\section*{Counting electrons in a metallic silicide}

A band of a crystal offers a fixed number of states per primitive cell, so the parity of the electron count restricts where a gap can lie. The premises are independent electrons in a perfectly periodic potential, zero temperature, and a Hamiltonian that doesn't depend on spin. The last premise covers the non-magnetic state and leaves out spin-orbit coupling. Here ``metallic'' means that no gap separates the highest occupied from the lowest empty state.

\subsection*{The rule}

Take $N_c$ primitive cells with periodic boundary conditions. The Brillouin zone then contains $N_c$ allowed wave vectors, and each band holds $2N_c$ electrons, two per wave vector. Let $f_n$ be the occupied fraction of band $n$, with bands numbered by rising energy at each wave vector. For $N$ electrons per cell,
\begin{equation}
N = 2\sum_n f_n .
\end{equation}

Suppose there is a gap at the Fermi level. Each band energy is a continuous function on the connected zone, so a band can't have states on both sides of the gap without having states inside it. Each band is therefore full or empty, every $f_n$ is 1 or 0, and $N$ is even. It follows that an odd $N$ excludes a gap.

For CoSi$_2$ the valence count is 9 from Co (3d and 4s) and 4 from each Si (3s and 3p), which gives $N=17$ per primitive cell. The sum of the $f_n$ is half of an odd number, so at least one band is partly filled. Under the stated premises the non-magnetic crystal is metallic.

\subsection*{Why an even count doesn't settle the matter}

Consider a chain of spacing $d$ with two uncoupled orbitals per cell and $N=2$:
\begin{equation}
E_1(k)=-w\cos kd,\qquad E_2(k)=D-w\cos kd,\qquad w,D>0 .
\end{equation}
The top of the lower band is at $w$ and the bottom of the upper band is at $D-w$. If $D>2w$, the lower band is full and the gap is $D-2w$. If $D<2w$, the bands overlap and the Fermi level is at $D/2$. The upper band is then occupied where $\cos kd>D/2w$, a fraction
\begin{equation}
\eta=\frac{1}{\pi}\arccos\frac{D}{2w}
\end{equation}
of the zone. The lower band is empty where $\cos kd<-D/2w$, which is the same fraction. The count $2(1-\eta)+2\eta=2$ is kept, yet there is no gap. An even $N$ permits a gap but doesn't ensure one.

How can the same two electrons per cell give a gap in one chain and none in another? The band energies in units of $w$ are plotted across the zone for $D=3w$ and $D=w$, with the same lower band in both cases. For $D=3w$ the upper band lies wholly above the lower one, while for $D=w$ their energy ranges overlap and the Fermi level at $D/2$ cuts both bands.

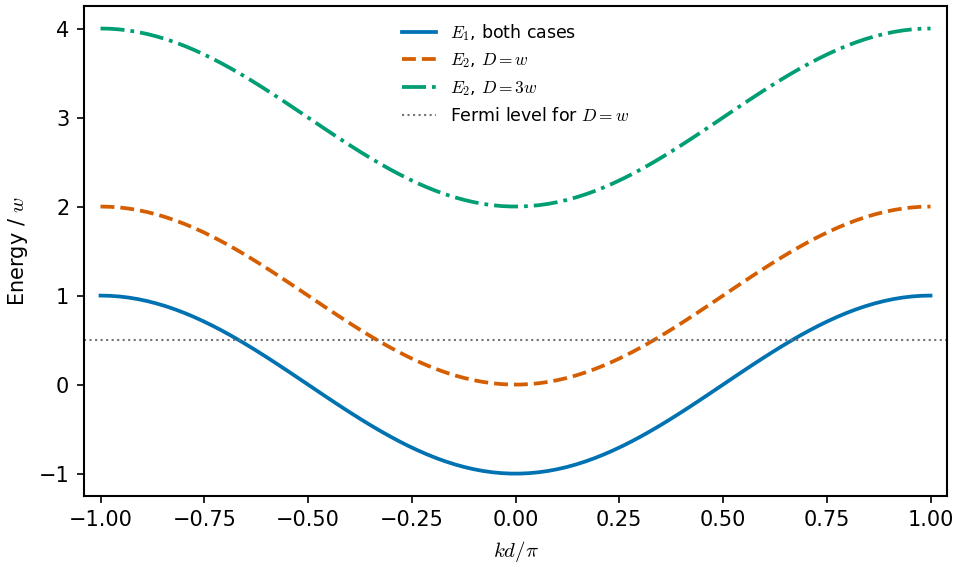

\subsection*{The inverse problem}

A model crystal has the electron count of CoSi$_2$. It is assumed to have a face-centred cubic lattice with cube edge $a$, so its primitive cell has volume $\Omega=a^3/4$. Two bands are assumed to be partly filled. Each has one spherical Fermi-surface sheet centred in the zone, and the sheet encloses either the electrons or the holes of its band. All other bands are full or empty.

Quantum oscillations periodic in $1/B$ give one frequency $F_i$ per sheet. The following readings were made for this exercise and rounded as data are. Their errors are independent standard deviations.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Error \\ \hline
$F_1$ & 21700 T & 200 T \\
$F_2$ & 12400 T & 100 T \\
$a$ & 0.536 nm & 0.001 nm
\end{tabular}
\end{center}

The Hall coefficient in the high-field limit is positive, with the convention that holes give a positive sign. Find the radii of the sheets, the carrier type of each, the carriers per cell and the number of full valence bands.

\subsection*{Step 1: from frequency to carriers per cell}

Onsager's relation $F=\hbar A/(2\pi e)$, with $e>0$ and the extremal area $A=\pi k_i^2$ of a sphere, gives
\begin{equation}
k_i=\sqrt{\frac{2eF_i}{\hbar}} .
\end{equation}
The radii are $k_1=8.12$ nm$^{-1}$ and $k_2=6.14$ nm$^{-1}$. Both are smaller than $\sqrt3\,\pi/a=10.2$ nm$^{-1}$, the distance from the zone centre to the nearest zone face, so both spheres fit inside the zone.

With two spin states and a density $\Omega/(2\pi)^3$ of wave vectors per cell, a sheet encloses
\begin{equation}
p_i=2\,\frac{\Omega}{(2\pi)^3}\,\frac{4\pi k_i^3}{3}
=\frac{a^3}{12\pi^2}\left(\frac{2eF_i}{\hbar}\right)^{3/2}
\end{equation}
carriers per cell. The readings give $p_1=0.696$ and $p_2=0.301$.

\subsection*{Step 2: from carriers to carrier types}

Let $s_i=+1$ for a hole sheet and $s_i=-1$ for an electron sheet. A band with a hole sheet contains $2-p_i$ electrons, and one with an electron sheet contains $p_i$. With $m$ full bands and $h$ hole sheets, the electron count becomes
\begin{equation}
s_1p_1+s_2p_2=2(m+h)-N .
\end{equation}
For odd $N$ the right side is an odd integer. The rule thus turns into a test of the data:

\begin{itemize}
\item Equal types give $\pm(p_1+p_2)=\pm 0.997$, close to an odd integer.
\item Opposite types give $\pm(p_1-p_2)=\pm 0.395$, which differs from the nearest odd integer by 0.605.
\end{itemize}

The error estimate in Step 3 decides between them. For closed sheets with unequal numbers of holes and electrons, the high-field Hall coefficient is $\Omega/[e(s_1p_1+s_2p_2)]$. Its positive sign selects two hole sheets once the types are known to be equal. Then $h=2$, and with $P=p_1+p_2$,
\begin{equation}
m=\frac{N+P}{2}-2=6.998 ,
\end{equation}
so the integer is $m=7$.

\subsection*{Step 3: how the errors carry through}

The logarithm of the formula for $p_i$ gives, to first order,
\begin{equation}
\frac{\delta p_i}{p_i}=\frac32\,\frac{\delta F_i}{F_i}+3\,\frac{\delta a}{a} .
\end{equation}
The error in $a$ enters both sheets with the same sign. It has to be added before squaring, so that
\begin{equation}
\sigma_P^2=\left(\frac{3p_1}{2}\frac{\sigma_{F_1}}{F_1}\right)^2
+\left(\frac{3p_2}{2}\frac{\sigma_{F_2}}{F_2}\right)^2
+\left(3P\,\frac{\sigma_a}{a}\right)^2 .
\end{equation}
The result is $P=0.997\pm 0.012$, which agrees with 1 within one standard deviation. The error of $m$ is half of $\sigma_P$, or 0.006.

For $p_1-p_2$ the first two terms are unchanged, and the third has the smaller factor $p_1-p_2$ in place of $P$. Its error is therefore below $\sigma_P$. The mismatch for opposite types is about 52 times $\sigma_P$, so the data reject that choice.

\subsection*{Step 4: using the rule to sharpen the result}

Once the integer is identified, $p_1+p_2=1$ can be imposed. The factor containing $a$ then cancels:
\begin{equation}
\hat p_1=\frac{F_1^{3/2}}{F_1^{3/2}+F_2^{3/2}},\qquad \hat p_2=1-\hat p_1 .
\end{equation}
Since $\ln(\hat p_1/\hat p_2)=\tfrac32\ln(F_1/F_2)$, and the differential of the left side is $\delta\hat p_1/(\hat p_1\hat p_2)$,
\begin{equation}
\delta\hat p_1=\frac32\,\hat p_1\hat p_2
\left(\frac{\delta F_1}{F_1}-\frac{\delta F_2}{F_2}\right).
\end{equation}
A common relative error of both frequencies, as from a wrong field scale, drops out. For the independent errors in the table,
\begin{equation}
\sigma_{\hat p}=\frac32\,\hat p_1\hat p_2
\sqrt{\left(\frac{\sigma_{F_1}}{F_1}\right)^2+\left(\frac{\sigma_{F_2}}{F_2}\right)^2} .
\end{equation}

The inferred hole counts per cell are $\hat p_1=0.698\pm 0.004$ and $\hat p_2=0.302\pm 0.004$. Without the constraint, the error of $p_1$ is 0.010. The two errors of the constrained counts are equal in size and opposite in sign, because the sum is fixed.

The occupied fractions of the two bands are $1-\hat p_1/2=0.651$ and $1-\hat p_2/2=0.849$. Together with seven full bands they hold 17 electrons per cell. The model crystal is a metal with one net hole per primitive cell.